\section*{Orbital angular momentum in real $p$ and $d$ orbitals}

I want the Van Vleck moment that a field induces in a model memory oxide whose octahedral sites hold low-spin $d^6$ ions. For this I need the matrices of $\mathbf L$ in real orbitals. I derive them twice, first with differential operators and then with ladder operators.

\subsection*{Conventions and result}

I use $\mathbf L=\mathbf r\times\mathbf p$ with $\mathbf p=-i\hbar\nabla$, and $\varepsilon_{xyz}=+1$. All orbitals of a shell share one real radial function. On the unit sphere the angular parts, up to a common positive factor per shell, are $p_j=r_j$ and
\begin{equation}
\begin{aligned}
d_{xy}&=\sqrt3\,xy,\quad d_{yz}=\sqrt3\,yz,\quad d_{xz}=\sqrt3\,xz,\\
d_{z^2}&=\tfrac12(2z^2-x^2-y^2),\quad
d_{x^2-y^2}=\tfrac{\sqrt3}{2}(x^2-y^2).
\end{aligned}
\end{equation}
I write $u$ for $d_{z^2}$ and $v$ for $d_{x^2-y^2}$, and I label the other three by their subscripts. The set $t_{2g}$ is $\{xy,yz,xz\}$ and the set $e_g$ is $\{u,v\}$. The column of a matrix is the orbital acted upon.

The $p$ result is
\begin{equation}
\langle p_j|L_k|p_l\rangle=-i\hbar\,\varepsilon_{kjl}.
\end{equation}
In the order $(xy,yz,xz,u,v)$ the $d$ result is
\begin{equation}
\begin{aligned}
\frac{L_x}{\hbar}&=\begin{pmatrix}
0&0&-i&0&0\\0&0&0&-i\sqrt3&-i\\i&0&0&0&0\\0&i\sqrt3&0&0&0\\0&i&0&0&0\end{pmatrix},\\
\frac{L_y}{\hbar}&=\begin{pmatrix}
0&i&0&0&0\\-i&0&0&0&0\\0&0&0&i\sqrt3&-i\\0&0&-i\sqrt3&0&0\\0&0&i&0&0\end{pmatrix},\\
\frac{L_z}{\hbar}&=\begin{pmatrix}
0&0&0&0&2i\\0&0&i&0&0\\0&-i&0&0&0\\0&0&0&0&0\\-2i&0&0&0&0\end{pmatrix}.
\end{aligned}
\end{equation}
Each matrix is imaginary and antisymmetric with zero diagonal, and its $e_g$ block vanishes.

\subsection*{Route 1: differentiate the polynomials}

I first check that the basis is orthogonal with equal norms. Averages over the unit sphere are $\overline{x^2}=1/3$, $\overline{x^4}=1/5$ and $\overline{x^2y^2}=1/15$, and likewise for the other axes. The three $p$ functions therefore each have mean square $1/3$. For the $d$ functions,
\begin{equation}
\begin{aligned}
\overline{d_{xy}^2}&=\frac{3}{15}=\frac15,\\
\overline{u^2}&=\frac14\left(\frac95-\frac63+1\right)=\frac15,\\
\overline{v^2}&=\frac34\left(\frac25-\frac2{15}\right)=\frac15,
\end{aligned}
\end{equation}
where I used $u=(3z^2-1)/2$ on the sphere. The functions $yz$ and $xz$ follow from $xy$ by relabelling axes. Reflections of single axes make every overlap that involves a $t_{2g}$ function and a different orbital vanish. Exchanging $x$ and $y$ reverses $v$ and preserves $u$, so these two are orthogonal as well. The coefficients in an expansion of $L_k d_b$ are therefore the matrix elements.

In components,
\begin{equation}
L_k=-i\hbar\,\varepsilon_{kmn}\,r_m\partial_n ,
\end{equation}
with repeated indices summed. This operator annihilates any function of $r$, so the radial factor passes through it. On the $p$ functions, $\partial_n r_l=\delta_{nl}$ gives
\begin{equation}
L_k r_l=-i\hbar\,\varepsilon_{kml}\,r_m .
\end{equation}
Projecting on $r_j$ gives the $p$ result.

For the $d$ functions I apply
\begin{equation}
\begin{aligned}
L_x&=-i\hbar(y\partial_z-z\partial_y),\\
L_y&=-i\hbar(z\partial_x-x\partial_z),\\
L_z&=-i\hbar(x\partial_y-y\partial_x).
\end{aligned}
\end{equation}
The two $e_g$ functions give
\begin{equation}
\begin{aligned}
L_xu&=-i\hbar(2yz+yz)=-i\sqrt3\,\hbar\,d_{yz},\\
L_yu&=-i\hbar(-xz-2xz)=i\sqrt3\,\hbar\,d_{xz},\\
L_zu&=-i\hbar(-xy+xy)=0,\\
L_xv&=-i\hbar\tfrac{\sqrt3}{2}(2yz)=-i\hbar\,d_{yz},\\
L_yv&=-i\hbar\tfrac{\sqrt3}{2}(2xz)=-i\hbar\,d_{xz},\\
L_zv&=-i\hbar\tfrac{\sqrt3}{2}(-4xy)=2i\hbar\,d_{xy}.
\end{aligned}
\end{equation}
Every image lies in $t_{2g}$ or is zero. This proves that the $e_g$ block vanishes for all three components.

For the $t_{2g}$ functions, six of the nine images are multiples of single $t_{2g}$ orbitals:
\begin{equation}
\begin{aligned}
L_xd_{xy}&=i\hbar\,d_{xz},&\quad L_xd_{xz}&=-i\hbar\,d_{xy},\\
L_yd_{xy}&=-i\hbar\,d_{yz},&\quad L_yd_{yz}&=i\hbar\,d_{xy},\\
L_zd_{xz}&=i\hbar\,d_{yz},&\quad L_zd_{yz}&=-i\hbar\,d_{xz}.
\end{aligned}
\end{equation}
The other three lie in $e_g$:
\begin{equation}
\begin{aligned}
L_xd_{yz}&=i\sqrt3\,\hbar(z^2-y^2)=i\hbar(\sqrt3\,u+v),\\
L_yd_{xz}&=-i\sqrt3\,\hbar(z^2-x^2)=i\hbar(-\sqrt3\,u+v),\\
L_zd_{xy}&=-i\sqrt3\,\hbar(x^2-y^2)=-2i\hbar\,v .
\end{aligned}
\end{equation}
These fifteen images are the columns of the three matrices.

The general pattern follows from the same operator. $L_k$ is $i$ times a real differential operator, so its elements between real functions are imaginary. Hermiticity then gives
\begin{equation}
\langle a|L_k|b\rangle=\langle b|L_k|a\rangle^*=-\langle b|L_k|a\rangle .
\end{equation}
Setting $a=b$ makes the diagonal vanish.

\subsection*{Route 2: ladder operators and a change of basis}

Here I start from $[L_x,L_y]=i\hbar L_z$ and its cyclic forms, with $L_\pm=L_x\pm iL_y$. In the multiplet $|m\rangle$ of fixed $l$, the identity $L_\mp L_\pm=\mathbf L^2-L_z^2\mp\hbar L_z$ fixes the norm of $L_\pm|m\rangle$. With the Condon--Shortley choice of positive coefficients,
\begin{equation}
L_\pm|m\rangle=\hbar\sqrt{l(l+1)-m(m\pm1)}\;|m\pm1\rangle .
\end{equation}
For $l=1$ each nonzero coefficient is $\sqrt2\,\hbar$. For $l=2$ it is $\sqrt6\,\hbar$ between $0$ and $\pm1$, and $2\hbar$ between $\pm1$ and $\pm2$.

The spherical harmonics in this phase convention are, up to the common factor of each shell,
\begin{equation}
\begin{aligned}
l=1:&\quad |0\rangle=z,\quad |{\pm1}\rangle=\mp\tfrac1{\sqrt2}(x\pm iy),\\
l=2:&\quad |0\rangle=u,\quad |{\pm1}\rangle=\mp\sqrt{\tfrac32}\,z(x\pm iy),\\
&\quad |{\pm2}\rangle=\sqrt{\tfrac38}\,(x\pm iy)^2 .
\end{aligned}
\end{equation}
Solving for the real functions gives
\begin{equation}
\begin{aligned}
p_x,\;d_{xz}&=\tfrac1{\sqrt2}\bigl(|{-1}\rangle-|1\rangle\bigr),\\
p_y,\;d_{yz}&=\tfrac{i}{\sqrt2}\bigl(|{-1}\rangle+|1\rangle\bigr),\\
v&=\tfrac1{\sqrt2}\bigl(|2\rangle+|{-2}\rangle\bigr),\\
d_{xy}&=-\tfrac{i}{\sqrt2}\bigl(|2\rangle-|{-2}\rangle\bigr),
\end{aligned}
\end{equation}
with $p_z$ and $u$ equal to $|0\rangle$ of their shells.

Next I prove the general pattern without differential operators. Let $K$ be the antiunitary map with $K|m\rangle=(-1)^m|{-m}\rangle$. Each real orbital above satisfies $Ka=a$. Acting on $|m\rangle$ gives $KL_zK^{-1}=-L_z$ and $KL_\pm K^{-1}=-L_\mp$. Since $K$ conjugates the $i$ in $L_y=(L_+-L_-)/2i$, all three components obey $KL_kK^{-1}=-L_k$. Therefore
\begin{equation}
\langle a|L_k|b\rangle^*=\langle Ka|KL_kb\rangle=-\langle a|L_k|b\rangle ,
\end{equation}
and the elements are imaginary. Hermiticity makes the matrices antisymmetric with zero diagonal.

For $p$, the ladder coefficients give
\begin{equation}
\begin{aligned}
L_xp_z&=\tfrac{\hbar}{\sqrt2}\bigl(|1\rangle+|{-1}\rangle\bigr)=-i\hbar\,p_y,\\
L_yp_z&=\tfrac{\hbar}{i\sqrt2}\bigl(|1\rangle-|{-1}\rangle\bigr)=i\hbar\,p_x,\\
L_zp_x&=-\tfrac{\hbar}{\sqrt2}\bigl(|{-1}\rangle+|1\rangle\bigr)=i\hbar\,p_y .
\end{aligned}
\end{equation}
$L_x$ and $L_y$ change $m$ by one, so they connect $p_z$ with the pair $p_x,p_y$ and have no elements inside that pair. $L_z$ annihilates $p_z$. Antisymmetry supplies the remaining elements, which together are $-i\hbar\,\varepsilon_{kjl}$.

For $d$, the same rule says that $L_x$ and $L_y$ connect the even-$m$ orbitals $xy,u,v$ with the odd-$m$ orbitals $yz,xz$. I therefore need their action on the even set:
\begin{equation}
\begin{aligned}
L_xu&=\tfrac{\sqrt6}{2}\hbar\bigl(|1\rangle+|{-1}\rangle\bigr)=-i\sqrt3\,\hbar\,d_{yz},\\
L_xv&=\tfrac{\hbar}{\sqrt2}\bigl(|1\rangle+|{-1}\rangle\bigr)=-i\hbar\,d_{yz},\\
L_xd_{xy}&=-\tfrac{i\hbar}{\sqrt2}\bigl(|1\rangle-|{-1}\rangle\bigr)=i\hbar\,d_{xz},\\
L_yu&=\tfrac{\sqrt6}{2i}\hbar\bigl(|1\rangle-|{-1}\rangle\bigr)=i\sqrt3\,\hbar\,d_{xz},\\
L_yv&=\tfrac{\hbar}{i\sqrt2}\bigl(|{-1}\rangle-|1\rangle\bigr)=-i\hbar\,d_{xz},\\
L_yd_{xy}&=\tfrac{\hbar}{\sqrt2}\bigl(|1\rangle+|{-1}\rangle\bigr)=-i\hbar\,d_{yz}.
\end{aligned}
\end{equation}
$L_z$ preserves $m$, so it acts within the pairs $(xz,yz)$ and $(v,xy)$ and annihilates $u$:
\begin{equation}
\begin{aligned}
L_zd_{xz}&=-\tfrac{\hbar}{\sqrt2}\bigl(|{-1}\rangle+|1\rangle\bigr)=i\hbar\,d_{yz},\\
L_zv&=\tfrac{2\hbar}{\sqrt2}\bigl(|2\rangle-|{-2}\rangle\bigr)=2i\hbar\,d_{xy}.
\end{aligned}
\end{equation}
Antisymmetry completes the same three matrices. The $e_g$ block vanishes because $u$ and $v$ both have even $m$, which excludes $L_x$ and $L_y$, while $L_z$ sends $u$ to zero and $v$ to $xy$.

\subsection*{What each route assumes}

Route 1 assumes the position representation of $\mathbf L$, the explicit polynomials and a common radial function. It uses sphere averages for orthonormality. It needs neither the commutation relations nor a phase convention for complex states.

Route 2 assumes the commutation relations, a Hermitian $\mathbf L$, a complete multiplet of fixed $l$ and the Condon--Shortley phases. The spherical harmonics enter to identify the real combinations with the Cartesian orbitals. No derivative is taken.

\subsection*{Quenching and the induced moment}

Let a spinless Hamiltonian be real in the position representation, with a nondegenerate bound eigenfunction $\psi$. Then $\psi^*$ has the same energy, so $\psi^*=e^{i\alpha}\psi$, and $e^{i\alpha/2}\psi$ is real. The zero diagonal gives $\langle\mathbf L\rangle=0$: the orbital moment is quenched. In a degenerate $e_g$ pair it vanishes for complex combinations too, since the whole block is zero. In $t_{2g}$ it can survive: $(d_{xz}+i\,d_{yz})/\sqrt2$ has $L_z=+\hbar$.

For the model oxide I take independent electrons in pure $d$ orbitals, with $t_{2g}$ at energy zero and $e_g$ at $\Delta>0$, and I omit spin--orbit coupling and the diamagnetic term, which is quadratic in the vector potential. Six electrons fill $t_{2g}$. In a field $B$ along the unit vector $\mathbf n$, each electron gains the orbital term $\mu_BB\,\mathbf n\cdot\mathbf L/\hbar$ and a spin term $\pm\mu_BB$, with the spin $g$-factor set to 2. The spin terms cancel between the equally filled spin directions. The first-order orbital energy is the trace of the $t_{2g}$ block, which is zero.

The second-order energy needs the elements from $t_{2g}$ to $e_g$. Reading them from the matrices,
\begin{equation}
\sum_{a\in t_{2g}}\sum_{b\in e_g}\frac{|\langle b|\mathbf n\cdot\mathbf L|a\rangle|^2}{\hbar^2}
=(3+1)n_x^2+(3+1)n_y^2+4n_z^2=4 .
\end{equation}
With two electrons per orbital, the Van Vleck energy and moment per ion to leading order in $B$ are
\begin{equation}
E=-\frac{8\mu_B^2B^2}{\Delta},\qquad
m=-\frac{dE}{dB}=\frac{16\mu_B^2B}{\Delta}.
\end{equation}
This response is isotropic and positive although the zero-field moment is quenched.

For $\mathbf n$ along $z$ I can check this without perturbation theory. The orbitals $xz$ and $yz$ mix into levels at $\pm\mu_BB$, both filled, and their energies cancel. The pair $(xy,v)$ has a lower level that holds two electrons. With the spin terms, the highest filled level is at $2\mu_BB$ and the lowest empty one, $u$, is at $\Delta-\mu_BB$. This filling is therefore the ground state for $3\mu_BB<\Delta$, and its energy is
\begin{equation}
E=\Delta-\sqrt{\Delta^2+16\mu_B^2B^2},
\end{equation}
whose leading term is $-8\mu_B^2B^2/\Delta$.

How far does the leading term follow the full energy as the field grows? Both are plotted for $\mathbf n$ along $z$, in units of $\Delta$, against $\mu_BB/\Delta$ almost up to 1/3, where this filling ceases to be the ground state. They merge at low field, but the full energy then falls more slowly, and at $\mu_BB/\Delta=1/4$ the leading term overstates the lowering by 21%.

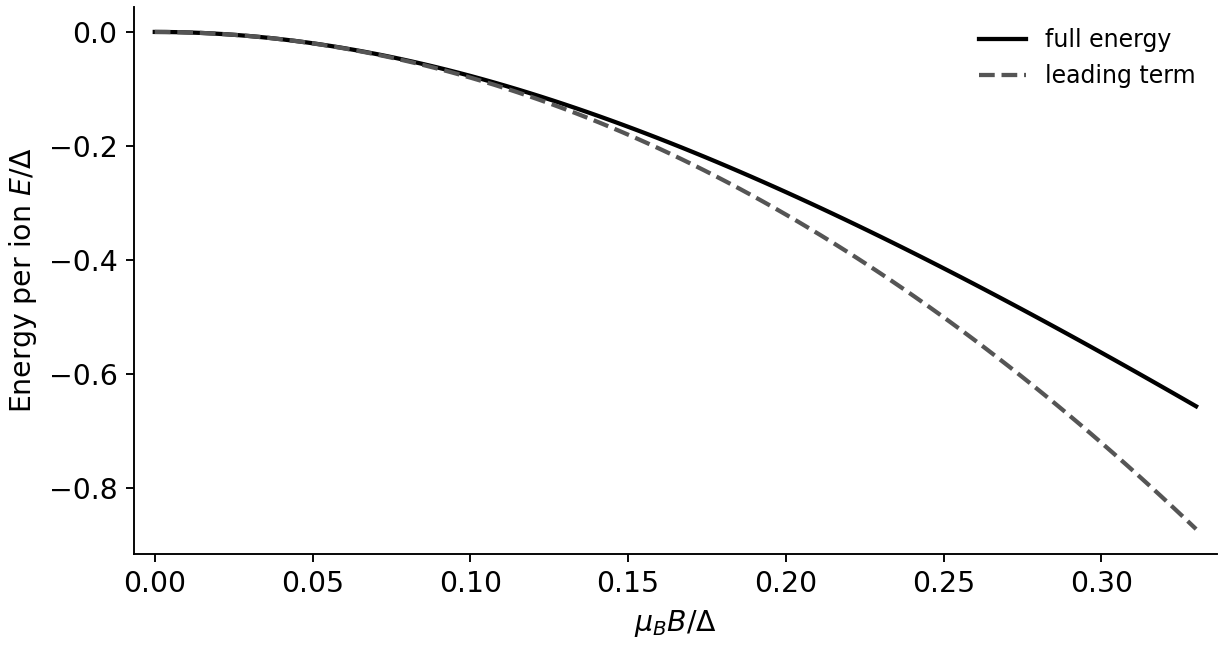

For $N$ ions per volume, each feeling the field $B$, I define $\chi=\mu_0N\,dm/dB$ at $B=0$. This Van Vleck term is
\begin{equation}
\chi=\frac{16\mu_0N\mu_B^2}{\Delta}.
\end{equation}
With an assumed gap of 2 eV and an assumed density of 10 ions per nm$^3$, the model gives a dimensionless SI susceptibility of 54.0 parts per million. At 1 T the moment per ion is 0.463 thousandths of a Bohr magneton.